Dear colleague,

When the gas behind a radiation baffle is well mixed, the fraction $c$ of the molecules entering the pump inlet that stay on the cryopanel obeys

$$\frac1c=\frac1W+\frac{A_1}{A_2\,s}.$$

Here $A_1$ and $W$ are the area and transmission probability of the baffle, and $A_2$ and $s$ are the area and sticking probability of the panel. I will derive this for you from five premises, show what the mixing premise contributes, and put in numbers for hydrogen reaching charcoal behind chevrons.

## Premises

The baffle is a row of V-shaped blades between two parallel planes. The front face opens to the vessel, and the rear face opens to an otherwise closed cavity containing the panel. Each face has area $A_1$, counted as the whole opening. The frame around the blades counts as blade surface.

1. **Free flight.** The state is steady. Molecules fly in straight lines between surfaces and do not collide with one another.
2. **Source.** The molecules arriving at the front face come from a uniform Maxwellian gas at rest, with number density $n$, temperature $T$ and molecular mass $m$. Molecules returning from the pump do not alter this supply.
3. **Passive surfaces.** The blades and cavity walls neither hold nor produce gas. They re-emit each molecule from its point of impact by the cosine law, whatever its previous direction and speed: the probability of leaving into the solid angle $d\Omega$ at angle $\theta$ to the normal is $\cos\theta\,d\Omega/\pi$.
4. **Panel.** A molecule striking the panel is held permanently with probability $s>0$, independent of its direction, speed and history. Otherwise it is re-emitted by the cosine law. The area $A_2$ is the geometric area exposed to the gas, so that whatever happens inside the pores of a coating is contained in $s$.
5. **Mixing.** Molecules in the cavity arrive at the rear face of the baffle uniformly and with a cosine distribution of directions. Their arrival rate per unit area there, $\nu_1$, equals the mean arrival rate per unit area on the panel, $\nu_2$.

I define $W$ as the probability that a molecule entering the front face from the source reaches the rear face before it returns through the front, and I take $W>0$. What the molecule does afterwards in the cavity is no part of $W$.

## Step 1: the supply at the inlet

Molecules of speed $v$ moving at angle $\theta$ to the inward normal cross an area $dA$ in time $dt$ if they lie in a slanted cylinder of volume $v\cos\theta\,dA\,dt$. Weighting this volume with the Maxwell distribution gives the arrival rate per unit area,

$$d\nu_0=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mv^2/2k_BT}\,v^3\,dv\,\cos\theta\,d\Omega ,$$

where $k_B$ is Boltzmann's constant. The angular factor shows that the incoming molecules follow the same cosine law as those leaving a wall. The integral of $\cos\theta$ over the hemisphere is $\pi$, and the speed integral is $2(k_BT/m)^2$. Therefore

$$\nu_0=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}. \tag{1}$$

Let $\dot N$ be the number of molecules captured per unit time. The capture probability and the pumping speed at the inlet are defined by

$$c=\frac{\dot N}{\nu_0A_1},\qquad S=\frac{\dot N}{n}=c\,\frac{A_1\bar v}{4}. \tag{2}$$

## Step 2: the baffle transmits equally in both directions

To count the molecules that escape from the cavity, we need the transmission probability $W'$ from rear to front.

Take two points $x$ and $y$, a distance $r$ apart, on the blades or the faces. Let $\theta_x$ and $\theta_y$ be the angles between the line joining them and the local normals, which point into the free space of the baffle. Seen from $x$, an element $dA_y$ subtends the solid angle $\cos\theta_y\,dA_y/r^2$. By the cosine law, a molecule leaving $x$ next arrives in $dA_y$ with probability $K(x,y)\,dA_y$, where

$$K(x,y)=\frac{\cos\theta_x\cos\theta_y}{\pi r^2} \tag{3}$$

if the points see each other, and $K=0$ if they do not. Both the expression and the condition of visibility are unchanged when the points are exchanged, so $K(x,y)=K(y,x)$.

A transmitted molecule enters at a point $x$, strikes the blades at points $z_1,\dots,z_j$, and leaves the rear face at $y$. Its entry point is uniformly distributed over $A_1$. By premise 3 each re-emission is independent of the preceding flight, so the probabilities of successive flights multiply. Summing over all paths gives

$$A_1W=\sum_{j=0}^{\infty}\int_{\text{front}}dA_x\int_{\text{rear}}dA_y\int_{\text{blades}}dA_{z_1}\cdots dA_{z_j}\;K(x,z_1)K(z_1,z_2)\cdots K(z_j,y).$$

The term $j=0$ has the integrand $K(x,y)$, and it vanishes for chevrons that block every line of sight between the faces.

By premise 5 the rear face is also illuminated uniformly and by the cosine law. Hence $A_1W'$ is the same sum with every path traversed backwards. Reversal leaves each factor $K$ unchanged, and the order of integration is immaterial because the integrands are non-negative. The two sums are equal, and so

$$W'=W. \tag{4}$$

This argument required no mirror symmetry of the blades. Since $K$ contains no speed, it also shows that $W$ is fixed by the geometry and is independent of the molecular mass and of the temperatures of gas and blades.

## Step 3: the particle balance

The streams entering the two faces of the baffle pass through it independently, because molecules do not collide. The baffle delivers $W\nu_0A_1$ molecules per unit time from the vessel to the cavity. Of the $\nu_1A_1$ molecules per unit time that reach it from behind, the fraction $W$ escapes to the vessel, by (4), and the rest return to the cavity.

The panel removes $s\nu_2A_2$ molecules per unit time, and the cavity walls remove none. In the steady state the net inflow equals the capture rate:

$$\dot N=WA_1(\nu_0-\nu_1)=sA_2\nu_2. \tag{5}$$

Insert $\dot N=c\,\nu_0A_1$ from (2) into each of these equalities. They become

$$\frac{\nu_1}{\nu_0}=1-\frac cW,\qquad \frac{\nu_2}{\nu_0}=\frac{cA_1}{sA_2}. \tag{6}$$

Write the first ratio as $\nu_1/\nu_2$ times the second, and divide by $c$:

$$\frac1c=\frac1W+\frac{\nu_1}{\nu_2}\,\frac{A_1}{A_2\,s}. \tag{7}$$

The equality of the two arrival rates has not been used so far. Premise 5 now sets $\nu_1/\nu_2=1$, and we obtain, under premises 1 to 5,

$$\boxed{\;\frac1c=\frac1W+\frac{A_1}{A_2\,s}\;}\qquad\text{or}\qquad c=W\,\frac{sA_2}{sA_2+WA_1}. \tag{8}$$

You can read the second form as a product of two probabilities. A molecule first reaches the cavity with probability $W$. It then meets two competing sinks, the panel with effective area $sA_2$ and the way back out with effective area $WA_1$, and the second factor is the panel's share.

Dividing the first form of (8) by $A_1\bar v/4$ gives the pumping speed:

$$\frac1S=\frac1C+\frac1{S_2},\qquad C=\frac{WA_1\bar v}{4},\qquad S_2=\frac{sA_2\bar v}{4}. \tag{9}$$

The baffle conductance $C$ and the panel speed $S_2$ thus combine in series. Both contain the mean speed at the vessel temperature $T$, even if the blades cool the gas. The balance (5) counts arrivals per unit time, and slowing a molecule changes the duration of its flights without changing the probabilities of its paths. At fixed $s$, the blade temperature therefore drops out of both $c$ and $S$.

## Step 4: what the mixing premise contributes

Two geometries let us calculate $\nu_1/\nu_2$ instead of assuming it. For both, I replace the baffle by a thin screen that transmits a molecule from either side with probability $W$, whatever its direction, and sends out transmitted and reflected molecules by the cosine law. Such a screen satisfies (5), and hence (7), by construction.

**A spherical cavity.** Let the screen and the panel be separate patches on the inside of a sphere of radius $R$, the remainder being passive wall. A chord makes the same angle $\theta$ with the normals at its two ends and has length $r=2R\cos\theta$. Equation (3) becomes

$$K=\frac{\cos^2\theta}{\pi(2R\cos\theta)^2}=\frac1{4\pi R^2}.$$

Every flight therefore ends at a point uniformly distributed over the sphere, wherever it began. It follows that $\nu_1=\nu_2$, and (8) holds in this cavity for any $W$ and $s$.

The sphere also lets you check (8) by following a single molecule. Each flight ends in capture with probability $a=sA_2/4\pi R^2$, ends in escape with probability $b=WA_1/4\pi R^2$, and otherwise leads to another flight. Summing over the number $j$ of flights that precede the capturing one gives

$$c=Wa\sum_{j=0}^{\infty}(1-a-b)^j=\frac{Wa}{a+b}.$$

The radius cancels, and the second form of (8) is recovered.

**Facing planes.** Let the screen and the panel instead be parallel planes of unbounded extent, so that $A_1/A_2=1$. Every molecule reaching the screen from behind has just been re-emitted by the panel, which gives $\nu_1=(1-s)\nu_2$. By (7), the capture probability $c_{\parallel}$ of this arrangement obeys

$$\frac1{c_{\parallel}}=\frac1W+\frac1s-1. \tag{10}$$

Compared with the well-mixed value $c$ for equal areas and the same $W$ and $s$, this is $c_{\parallel}=c/(1-c)$. At $s=1$ the planes give $W$, whereas (8) gives $W/(1+W)$. The difference arises because a molecule transmitted between the planes must strike the panel first, while in the mixed cavity it can return to the baffle before meeting the panel. Premise 5 is thus a condition on the geometry that does not follow from the other four.

## Step 5: consequences for your measurement

Both terms on the right of (8) are positive, so $c<W$ and $c<sA_2/A_1$. Enlarging the panel at fixed $W$, $s$ and $A_1$ makes $c$ approach $W$. Half of that limit is reached when $sA_2=WA_1$.

Differentiating (8) gives the response to small fractional changes:

$$\frac{\partial\ln c}{\partial\ln W}=\frac cW,\qquad \frac{\partial\ln c}{\partial\ln s}=\frac{\partial\ln c}{\partial\ln A_2}=1-\frac cW. \tag{11}$$

A fractional gain in transmission is therefore worth more than the same fractional gain in sticking when $c>W/2$, and less when $c<W/2$.

If you measure $S$, obtain $c$ from (2), and know $W$, you can solve (8) for the sticking probability:

$$s=\frac{A_1}{A_2}\,\frac{cW}{W-c},\qquad \frac{\partial\ln s}{\partial\ln c}=\frac{W}{W-c}. \tag{12}$$

A small relative error in $c$ reappears in $s$ multiplied by $W/(W-c)$, a factor that grows without bound as $c$ approaches $W$.

## Hydrogen reaching charcoal behind a chevron baffle

Take H₂, of mass 2.016 amu, in a vessel at 300 K and a pressure $nk_BT$ of 10⁻⁵ Pa. Let the baffle area be 0.1 m² and the exposed area of the charcoal-coated panel 0.2 m². I assume a transmission probability of 0.25 for the chevrons and a sticking probability of 0.3 for hydrogen on the charcoal, with premises 1 to 5 in force. These two probabilities are parameters of a model pump, and the results below belong to that model.

Equation (1) gives a mean speed of 1775 m/s and an arrival rate of 1.07 × 10¹⁸ molecules per square metre per second. An inlet that captured every molecule would have the speed $A_1\bar v/4$, which is 44.4 m³/s.

In (8), the baffle term $1/W$ is 4 and the panel term $A_1/(A_2s)$ is 1.67. Their sum is 5.67, so the capture probability is **0.176**. The molecules entering the inlet divide as follows.

| Fate | Expression | Fraction |
|---|---|---|
| Turned back without reaching the cavity | $1-W$ | 0.750 |
| Reach the cavity and escape again | $W-c$ | 0.074 |
| Held by the charcoal | $c$ | 0.176 |

The baffle conductance is 11.1 m³/s and the panel speed is 26.6 m³/s. By (9) they combine to a pumping speed of **7.83 m³/s**, and the charcoal collects 1.89 × 10¹⁶ molecules per second. By (6), the arrival rate per unit area behind the baffle is 0.294 times that at the inlet.

Since $c>W/2$ here, the baffle has the greater influence: the sensitivities (11) are 0.706 for the transmission and 0.294 for the sticking. By (12), a small relative error in your measured speed would be multiplied by 3.4 in the inferred sticking probability. Halving the sticking probability lowers the speed to 6.05 m³/s, doubling the panel area raises it to 9.18 m³/s, and no amount of charcoal behind this baffle takes it above 11.1 m³/s.

All three curves level off at this same ceiling, the baffle conductance $C$, when I plot the speed (9) against the panel area for sticking probabilities of 0.15, 0.3 and 1, keeping hydrogen at 300 K, $A_1$ at 0.1 m² and $W$ at 0.25. Since the panel enters only through the product $sA_2$, poorer sticking merely shifts the curve to the right along the logarithmic axis. Each curve passes $C/2$ where $sA_2=WA_1$, which for the model pump is at 0.083 m², so its panel of 0.2 m² already lies on the side where the baffle is the main restriction.

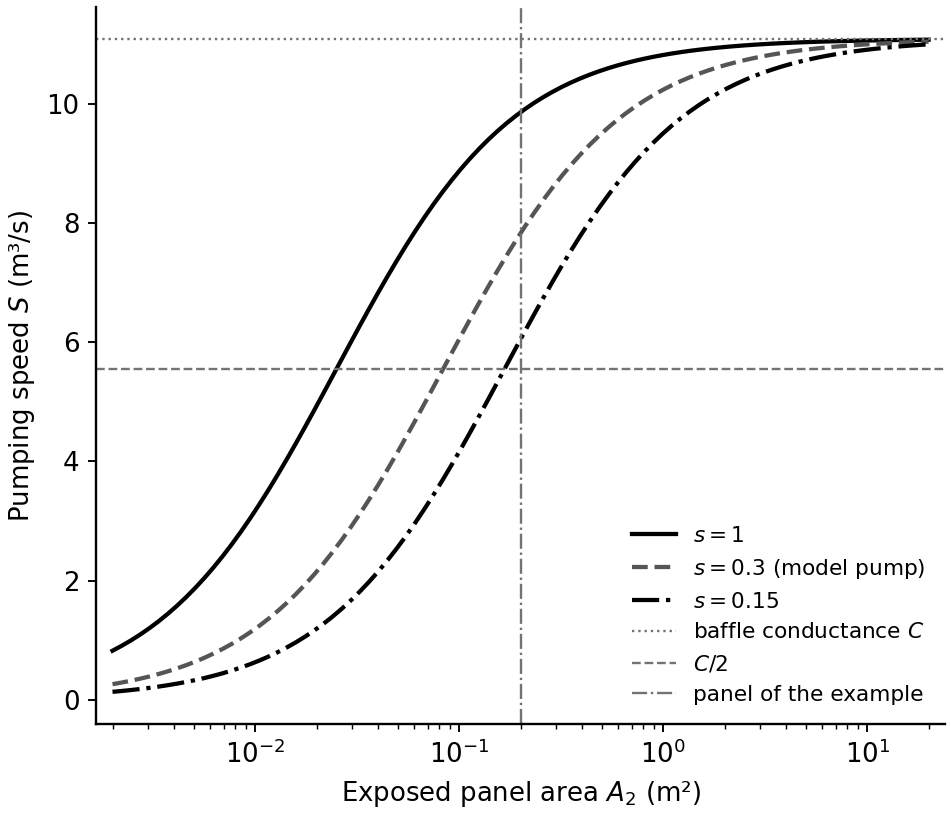

